\section*{Steady hydrogen coverage of a surface in hydrogen gas}

\subsection*{Problem}

A Ge(100) surface is held in hydrogen before epitaxy. Molecules of H$_2$ adsorb dissociatively, and the adsorbed hydrogen desorbs by a first-order process. Find (a) the rate equation for the coverage, (b) the steady coverage, (c) the approach to it, (d) the bare-site fraction at weak and strong adsorption, and (e) the values for a model surface at a stated temperature and pressure.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The gas is ideal H$_2$ at constant pressure $p$. Its molecules have mass $m$ and a Maxwell velocity distribution at the surface temperature $T$.
\item The surface has $N_s$ equivalent sites per unit area. Each site is bare or holds one H atom. The coverage $\theta$ is the occupied fraction, and $\varphi=1-\theta$ is the bare fraction.
\item A molecule that strikes the surface dissociates and fills two bare sites with probability $s(1-\theta)^2$, where $s>0$ does not depend on $\theta$.
\item Adsorbed atoms leave in pairs as H$_2$. The rate constant $k>0$ is counted per adsorbed atom and does not depend on $\theta$: the surface loses $N_s k\theta$ atoms, or $N_s k\theta/2$ molecules, per unit area and time.
\item No other process changes the coverage.
\end{enumerate}

\subsection*{(a) Rate equation}

Let $v$ be the velocity component towards the surface and $n=p/(k_BT)$ the number density of the gas. The number of molecules that strike unit area per unit time is
\begin{equation}
F=n\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv
 =n\sqrt{\frac{k_BT}{2\pi m}}
 =\frac{p}{\sqrt{2\pi m k_BT}} .
\end{equation}
The integral follows from $\int_0^\infty v\,e^{-mv^2/(2k_BT)}dv=k_BT/m$.

Each adsorption event adds two atoms, so the gain is $2sF(1-\theta)^2$ atoms per unit area and time. The loss is $N_sk\theta$. The number of adsorbed atoms per unit area is $N_s\theta$, and therefore
\begin{equation}
N_s\frac{d\theta}{dt}=2sF(1-\theta)^2-N_sk\theta .
\end{equation}
Division by $N_s$ leaves one dimensionless parameter:
\begin{equation}
\frac{d\theta}{dt}=k\left[a(1-\theta)^2-\theta\right],\qquad
a=\frac{2sF}{N_sk}.
\label{eq:rate}
\end{equation}
The factor 2 in $a$ arises because $F$ counts molecules while $N_s\theta$ counts atoms.

\subsection*{(b) Steady coverage}

In the steady state the bracket in (\ref{eq:rate}) vanishes:
\begin{equation}
a(1-\theta)^2=\theta
\quad\Longrightarrow\quad
a\theta^2-(2a+1)\theta+a=0 .
\label{eq:quad}
\end{equation}
The discriminant is $(2a+1)^2-4a^2=4a+1$. With $r=\sqrt{4a+1}$ the roots are
\begin{equation}
\theta_\pm=\frac{2a+1\pm r}{2a}.
\end{equation}
They are real and distinct because $4a+1>0$. Their product is $a/a=1$ and their sum $(2a+1)/a$ is positive, so both are positive, with one below 1 and the other above 1. A coverage cannot exceed 1, which selects the lower root:
\begin{equation}
\boxed{\;\theta_s=\frac{2a+1-\sqrt{4a+1}}{2a}\;}
\label{eq:result}
\end{equation}

A shorter form follows from $a=(r^2-1)/4$. The numerator becomes $(r^2+1)/2-r=(r-1)^2/2$ and the denominator becomes $(r^2-1)/2$, so that
\begin{equation}
\theta_s=\frac{r-1}{r+1},\qquad
\varphi_s=1-\theta_s=\frac{2}{1+\sqrt{4a+1}} .
\label{eq:short}
\end{equation}

\subsection*{(c) Approach to the steady state}

Factoring the quadratic in (\ref{eq:rate}) gives
\begin{equation}
\frac{d\theta}{dt}=ka(\theta-\theta_s)(\theta-\theta_+).
\end{equation}
For $0\le\theta\le1$ the last factor is negative, because $\theta_+>1$. Hence $\theta$ rises when it is below $\theta_s$ and falls when it is above. The coverage moves monotonically towards $\theta_s$ and is bounded by it, so it has a limit. At that limit the rate must vanish, and $\theta_s$ is the one zero of the rate in the interval. Every initial coverage therefore leads to (\ref{eq:result}).

For the deviation $\delta=\theta-\theta_s$, the difference $\theta_+-\theta_s=r/a$ gives
\begin{equation}
\frac{d\delta}{dt}=-kr\,\delta+ka\,\delta^2 .
\end{equation}
To first order in $\delta$ the deviation decays exponentially with the time constant
\begin{equation}
\tau=\frac{1}{k\sqrt{4a+1}} .
\label{eq:tau}
\end{equation}

\subsection*{(d) Bare-site fraction}

\textbf{Weak adsorption.} For $a\to0$, equation (\ref{eq:quad}) gives $\theta_s=a(1-\theta_s)^2$. The first approximation is $\theta_s\simeq a$. Inserting it on the right gives
\begin{equation}
\theta_s=a-2a^2+O(a^3),\qquad \varphi_s=1-a+2a^2+O(a^3).
\end{equation}

\textbf{Strong adsorption.} In terms of the bare fraction, (\ref{eq:quad}) reads
\begin{equation}
a\varphi_s^2=1-\varphi_s .
\label{eq:bare}
\end{equation}
Since $\varphi_s>0$, the right side is less than 1, and so $\varphi_s<a^{-1/2}$. Putting this bound into the right side of (\ref{eq:bare}) gives $a\varphi_s^2>1-a^{-1/2}$. For $a>1$ both bounds combine to
\begin{equation}
\sqrt{1-a^{-1/2}}<\sqrt a\,\varphi_s<1 .
\label{eq:squeeze}
\end{equation}
The left member tends to 1 as $a\to\infty$, and therefore
\begin{equation}
\boxed{\;\varphi_s\simeq a^{-1/2}\qquad(a\to\infty)\;}
\end{equation}
At fixed $T$, $s$ and $k$, the parameter $a$ is proportional to $p$. In this limit a fourfold pressure halves the bare fraction.

\textbf{Between the limits.} Taking the logarithm of (\ref{eq:bare}) and differentiating gives
\begin{equation}
d\ln a+2\,d\ln\varphi_s=-\frac{\varphi_s}{1-\varphi_s}\,d\ln\varphi_s .
\end{equation}
Solving for the logarithmic slope and using $\varphi_s=1-\theta_s$,
\begin{equation}
\frac{d\ln\varphi_s}{d\ln a}=-\frac{1-\varphi_s}{2-\varphi_s}
=-\frac{\theta_s}{1+\theta_s}.
\label{eq:slope}
\end{equation}
The slope runs from 0 on a bare surface to $-1/2$ as $\theta_s\to1$. At any finite $a$ the bare fraction thus responds to pressure more weakly than the limiting law states.

The bare fraction bends gradually away from its bare-surface value of 1 and approaches the strong-adsorption line $a^{-1/2}$ from below. The plot shows $\varphi_s$ from (\ref{eq:short}) together with this limiting form against $a$, on logarithmic axes; no other parameter enters.

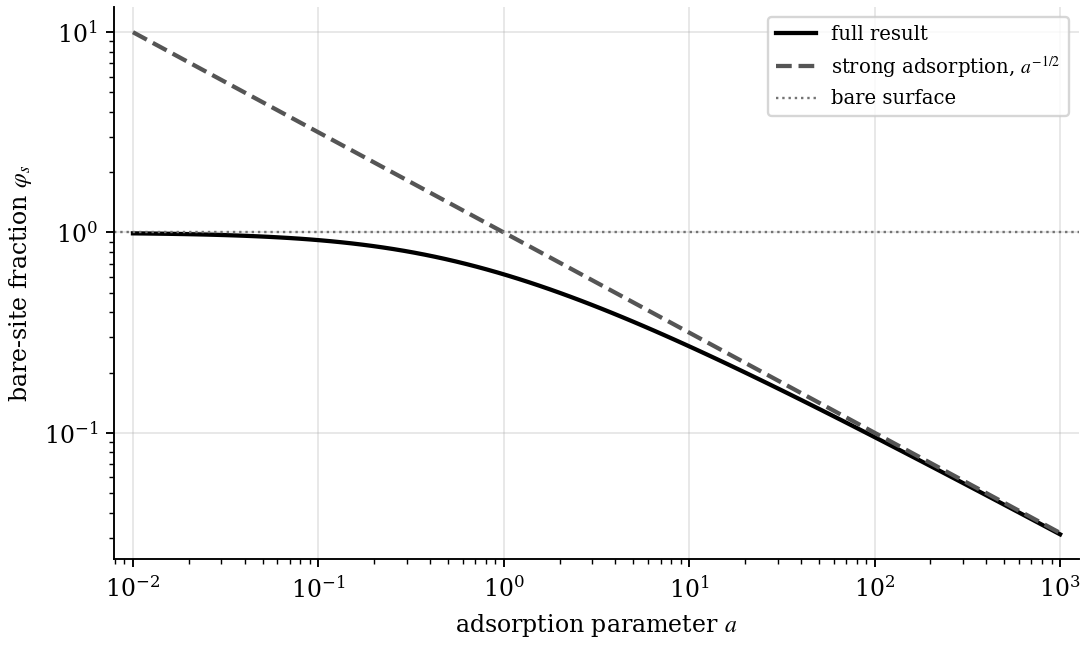

\subsection*{(e) Numerical illustration}

The temperature is $400\,^\circ\mathrm{C}$, the pressure is $100$ Torr, and the molecular mass is $m=2.016$ amu. The model Ge(100) surface has these assumed parameters: site density $N_s=6 \times 10^{14}\ \mathrm{cm^{-2}}$, bare-surface dissociation probability $s=10^{-8}$, and a desorption constant $k=\nu e^{-E/(k_BT)}$ with assumed $\nu=10^{13}\ \mathrm{s^{-1}}$ and $E=1.7$ eV. The results belong to this model.

The impingement rate and the desorption constant are
\begin{equation}
F=9.54 \times 10^{22}\ \mathrm{cm^{-2}\,s^{-1}},\qquad
k=1.87\ \mathrm{s^{-1}} .
\end{equation}
They give
\begin{equation}
a=\frac{2sF}{N_sk}=1.70,\qquad \sqrt{4a+1}=2.79 .
\end{equation}
Equations (\ref{eq:result}) and (\ref{eq:short}) then yield
\begin{equation}
\theta_s=0.472,\qquad \varphi_s=0.528 .
\end{equation}

As a check, the gain $2sF\varphi_s^2$ and the loss $N_sk\theta_s$ are both $5.31 \times 10^{14}$ atoms $\mathrm{cm^{-2}\,s^{-1}}$. The strong-adsorption form would give $a^{-1/2}=0.767$, which lies above $\varphi_s$, as (\ref{eq:squeeze}) requires. By (\ref{eq:slope}) the logarithmic slope of the bare fraction with pressure is $-0.321$, and by (\ref{eq:tau}) small deviations decay with $\tau=0.191$ s.